# Oxide scale on copper: transport parameters from thickness readings

## 1. Model and conventions

- A planar, dense Cu$_2$O scale of thickness $x$ grows on Cu at constant temperature $T$, with $x=0$ at $t=0$. No other oxide forms.
- Coordinate $y$: metal at $y=0$, gas at $y=x$. Molar fluxes $J$ are positive towards the gas.
- Cu$^+$ ions (conductivity $\sigma_i$) and electronic carriers (total conductivity $\sigma_e$) move. Oxide ions are immobile.
- Both interfaces are at equilibrium: the oxygen pressure $p$ is $p_{in}$ at the metal, fixed by Cu/Cu$_2$O coexistence, and $p_{out}$ at the gas. Oxygen is an ideal gas.
- The oxide is nearly stoichiometric, so $J$ is uniform in $y$ at each moment.
- $\sigma_e\gg\sigma_i$, and $\sigma_i\propto p^{u}$ with $u=1/n$.

Unknowns: the exponent $u$, and $\sigma_C$, the value of $\sigma_i$ at the outer face in run C below.

## 2. Readings

The readings are made for this exercise and rounded as data are. Temperature: 1273 K.

| run | $p_{out}$ / Pa | $t$ / s | $x$ / µm |
|---|---|---|---|
| A | 50 | 14400 | 108 |
| B | 500 | 14400 | 137 |
| C | 5000 | 14400 | 168 |
| D | 5000 | 3600 | 83 |

A cell with a purely oxide-ion conducting electrolyte has a Cu/Cu$_2$O electrode on one side and O$_2$ at $p_{ref}=$ 100000 Pa on the other. Its emf at the same temperature is $E=$ 0.389 V, gas electrode positive.

Independent standard errors: $s_x=$ 1 µm for each thickness, $s_E=$ 0.002 V for the emf. Pressures, times and temperature are taken as free of error.

**Task.** Find $n$ and $\sigma_C$ with their standard errors, and decide between two defect models.

## 3. Forward problem: the rate constant

With electrochemical potentials $\eta_i$ (Cu$^+$) and $\eta_e$ (electrons),

$$J_{Cu}=-\frac{\sigma_i}{F^2}\frac{d\eta_i}{dy},\qquad J_e=-\frac{\sigma_e}{F^2}\frac{d\eta_e}{dy}.$$

No net current flows, so $J_{Cu}=J_e=J$. Local equilibrium Cu $=$ Cu$^+$ + e$^-$ gives $\mu_{Cu}=\eta_i+\eta_e$. Adding the two gradients:

$$J=-\frac{1}{F^2}\,\frac{\sigma_i\sigma_e}{\sigma_i+\sigma_e}\,\frac{d\mu_{Cu}}{dy}.$$

The Gibbs–Duhem relation at constant temperature and total pressure is $2\,d\mu_{Cu}+d\mu_O=0$. With $d\mu_O=\tfrac12RT\,d\ln p$ it gives $d\mu_{Cu}=-\tfrac14RT\,d\ln p$. Integration over the scale, with $J$ uniform, gives

$$Jx=\frac{RT}{4F^2}\int_{\ln p_{in}}^{\ln p_{out}}\frac{\sigma_i\sigma_e}{\sigma_i+\sigma_e}\,d\ln p .$$

Two moles of Cu form one mole of Cu$_2$O, which contains one mole of O and has volume $V_O$. Hence $dx/dt=V_OJ/2=k/x$, so that

$$x^2=2kt,\qquad k=\frac{V_ORT}{8F^2}\int_{\ln p_{in}}^{\ln p_{out}}\frac{\sigma_i\sigma_e}{\sigma_i+\sigma_e}\,d\ln p .$$

For $\sigma_e\gg\sigma_i$ the integrand becomes $\sigma_i$. With $\sigma_i\propto p^{1/n}$,

$$k\propto p_{out}^{1/n}-p_{in}^{1/n}.$$

If instead $\sigma_i\propto p^{-1/n}$ with $n>0$, then $k\propto p_{in}^{-1/n}-p_{out}^{-1/n}$. This tends to a constant as $p_{out}/p_{in}\to\infty$.

## 4. Inner pressure from the emf

Four electrons pass per O$_2$, so $E=(RT/4F)\ln(p_{ref}/p_{in})$ and

$$p_{in}=p_{ref}\,e^{-4FE/RT}.$$

The result is $p_{in}=$ 0.0692 Pa. Define for each run $j$

$$L_j=\ln\frac{p_j}{p_{in}}=\ln\frac{p_j}{p_{ref}}+\frac{4FE}{RT}.$$

Then $L_A=$ 6.58 and $L_C=$ 11.2.

## 5. Inversion for the exponent

Runs A and C have equal times. Their ratio removes $V_O$ and $\sigma_C$:

$$r=\frac{k_C}{k_A}=\left(\frac{x_C}{x_A}\right)^2=\frac{e^{uL_C}-1}{e^{uL_A}-1}.$$

**Uniqueness.** Let $G_j=L_j/(1-e^{-uL_j})$. Then

$$\frac{d\ln r}{du}=G_C-G_A,\qquad \frac{\partial G}{\partial L}=\frac{e^{-uL}\,(e^{uL}-1-uL)}{(1-e^{-uL})^2}>0\quad(u\neq0).$$

Since $L_C>L_A>0$, $r$ rises with $u$. It runs from 1 at $u\to-\infty$ through $L_C/L_A$ at $u\to0$ to infinity at $u\to\infty$. Each $r>1$ therefore fixes one $u$, and $r>L_C/L_A$ means $u>0$.

**Numbers.** The readings give $r=$ 2.42, above $L_C/L_A=$ 1.70. Hence $\sigma_i$ rises with oxygen pressure. The root is

- $u=$ 0.129
- $n=1/u=$ 7.74

**Effect of dropping $p_{in}$.** The pure power law $k\propto p_{out}^{1/n}$ would give the apparent exponent parameter

$$n_{app}=\frac{\ln(p_C/p_A)}{2\ln(x_C/x_A)},$$

here 5.21. It is too small when $u>0$, because

$$r=e^{u(L_C-L_A)}\,\frac{1-e^{-uL_C}}{1-e^{-uL_A}}>e^{u(L_C-L_A)} .$$

## 6. Inversion for the ionic conductivity

In run C, $\sigma_i=\sigma_C\,e^{u(\ell-L_C)}$ with $\ell=\ln(p/p_{in})$. Integrating from $\ell=0$ to $L_C$,

$$k_C=\frac{V_ORT}{8F^2}\,\sigma_C\,\frac{1-e^{-uL_C}}{u}
\quad\Rightarrow\quad
\sigma_C=\frac{8F^2}{V_ORT}\,\frac{u\,k_C}{1-e^{-uL_C}} .$$

The cubic cuprite cell holds two Cu$_2$O units, so $V_O=N_Aa^3/2$. The compiled cell edge is $a=$ 4.27014 Å at 300 K (listed by Rimmer, 2014). The model assumes the same edge at the temperature of the runs. Then:

- $V_O=$ 23.4 cm$^3$/mol
- $k_C=x_C^2/2t=$ 9.80 × 10⁻¹³ m$^2$/s
- $\sigma_C=$ 0.0497 S/m at the outer face
- $\sigma_Ce^{-uL_C}=$ 0.0117 S/m at the inner face

## 7. How errors carry through

Work to first order. Let $a_j=\delta x_j/x_j$. An emf error shifts $L_A$ and $L_C$ by the same amount, $\delta L=4F\,\delta E/RT$. Define

$$H_j=\frac{u}{1-e^{-uL_j}},\qquad D=G_C-G_A .$$

Differentiating $\ln r=2\ln(x_C/x_A)$ on both sides,

$$2(a_C-a_A)=D\,\delta u+(H_C-H_A)\,\delta L,$$

$$\delta u=\frac{2(a_C-a_A)+(H_A-H_C)\,\delta L}{D}.$$

With independent errors and $s_L=4Fs_E/RT$,

$$s_u^2=\frac{1}{D^2}\left[4s_x^2\left(\frac1{x_A^2}+\frac1{x_C^2}\right)+(H_A-H_C)^2s_L^2\right],\qquad s_n=n^2s_u .$$

For the conductivity,

$$\delta\ln\sigma_C=2a_C+B\,\delta u-C\,\delta L,$$

$$B=\frac1u-\frac{L_C}{e^{uL_C}-1},\qquad C=\frac{u}{e^{uL_C}-1}.$$

The error $\delta u$ contains $a_C$ and $\delta L$ again, so it must be inserted before squares are added:

$$\delta\ln\sigma_C=2\left(1+\frac BD\right)a_C-\frac{2B}{D}\,a_A+\left[\frac{B(H_A-H_C)}{D}-C\right]\delta L .$$

The magnitudes for one standard error of each reading are:

| source | in $u$ | in $\ln\sigma_C$ |
|---|---|---|
| $x_A$ | 0.00589 | 0.0253 |
| $x_C$ | 0.00379 | 0.0281 |
| $E$ | 0.00131 | 0.00272 |
| root of sum of squares | 0.00712 | 0.0379 |

The thickness in run A contributes most to the error of $u$, and that in run C most to the error of $\sigma_C$.

**Result**

- $n=$ 7.7 ± 0.4
- $\sigma_C=$ (49.7 ± 1.9) mS/m

These errors come from the readings. A relative change $\epsilon$ of the assumed cell edge would change $\ln\sigma_C$ by $-3\epsilon$ to first order and leave $n$ unchanged.

## 8. Checks with the unused runs

**Time law (D against C).** The parabolic law requires $x_C=2x_D$, since the times differ by a factor of 4. The readings give $|x_C-2x_D|=$ 2.00 µm. The standard error of this difference is $\sqrt{1+4}\,s_x=$ 2.24 µm, which is larger. The two runs agree with the law.

**Pressure law (B).** The fitted exponent predicts

$$x_B=x_C\sqrt{\frac{e^{uL_B}-1}{e^{uL_C}-1}},$$

that is, 136.8 µm against the reading of 137 µm. The difference is smaller than $s_x$.

## 9. Which defect model?

Let copper vacancies $V'_{Cu}$ carry the ionic current, with a mobility independent of $p$. They form together with holes:

$$\tfrac12O_2=O_O^{\times}+2V'_{Cu}+2h^{\bullet},\qquad [V'_{Cu}]^2[h^{\bullet}]^2\propto p^{1/2}$$

for dilute, ideal defects.

- **Undoped model:** $[V'_{Cu}]=[h^{\bullet}]$, so $[V'_{Cu}]\propto p^{1/8}$ and $n=8$.
- **Model with hole concentration fixed by acceptors:** $[V'_{Cu}]\propto p^{1/4}$ and $n=4$.

The comparison is made in $u$, in which the errors were derived. The value $1/8$ lies within one standard error of the fitted $u$. The value $1/4$ lies more than ten standard errors away.

The same verdict follows in terms of thickness. With $n=4$, and $x_C$ and $p_{in}$ as found, run A would have given 87.6 µm instead of 108 µm. Of the two models, the readings select the undoped one.

The plot below shows the thickness after 14400 s at 1273 K against $p_{out}$ for both models, with $p_{in}$ as found and each curve made to pass through the reading of run C. The curve for $n=8$ also runs close to the readings of A and B, while the curve for $n=4$ lies well below both.

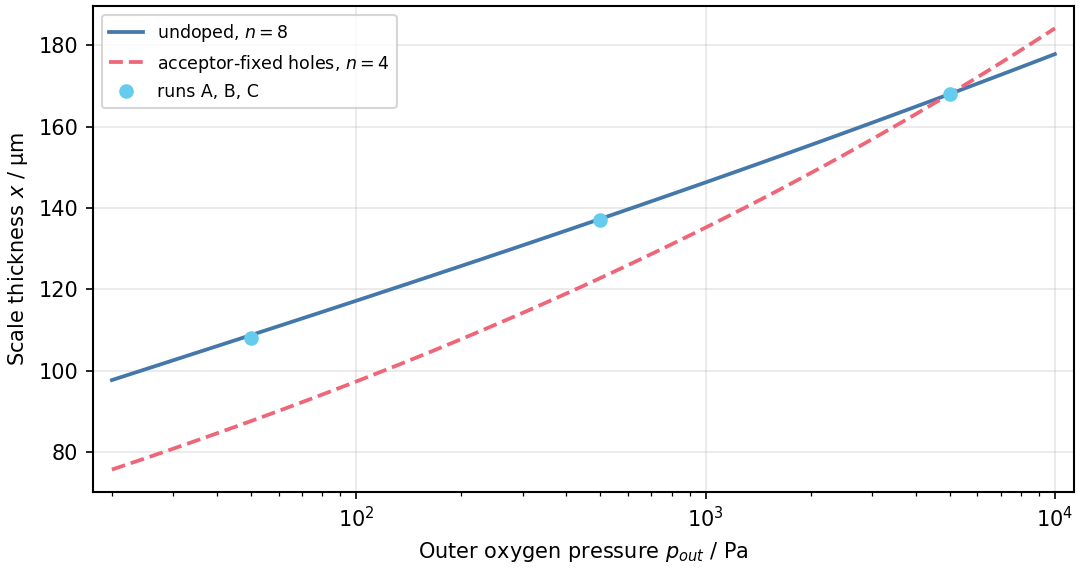

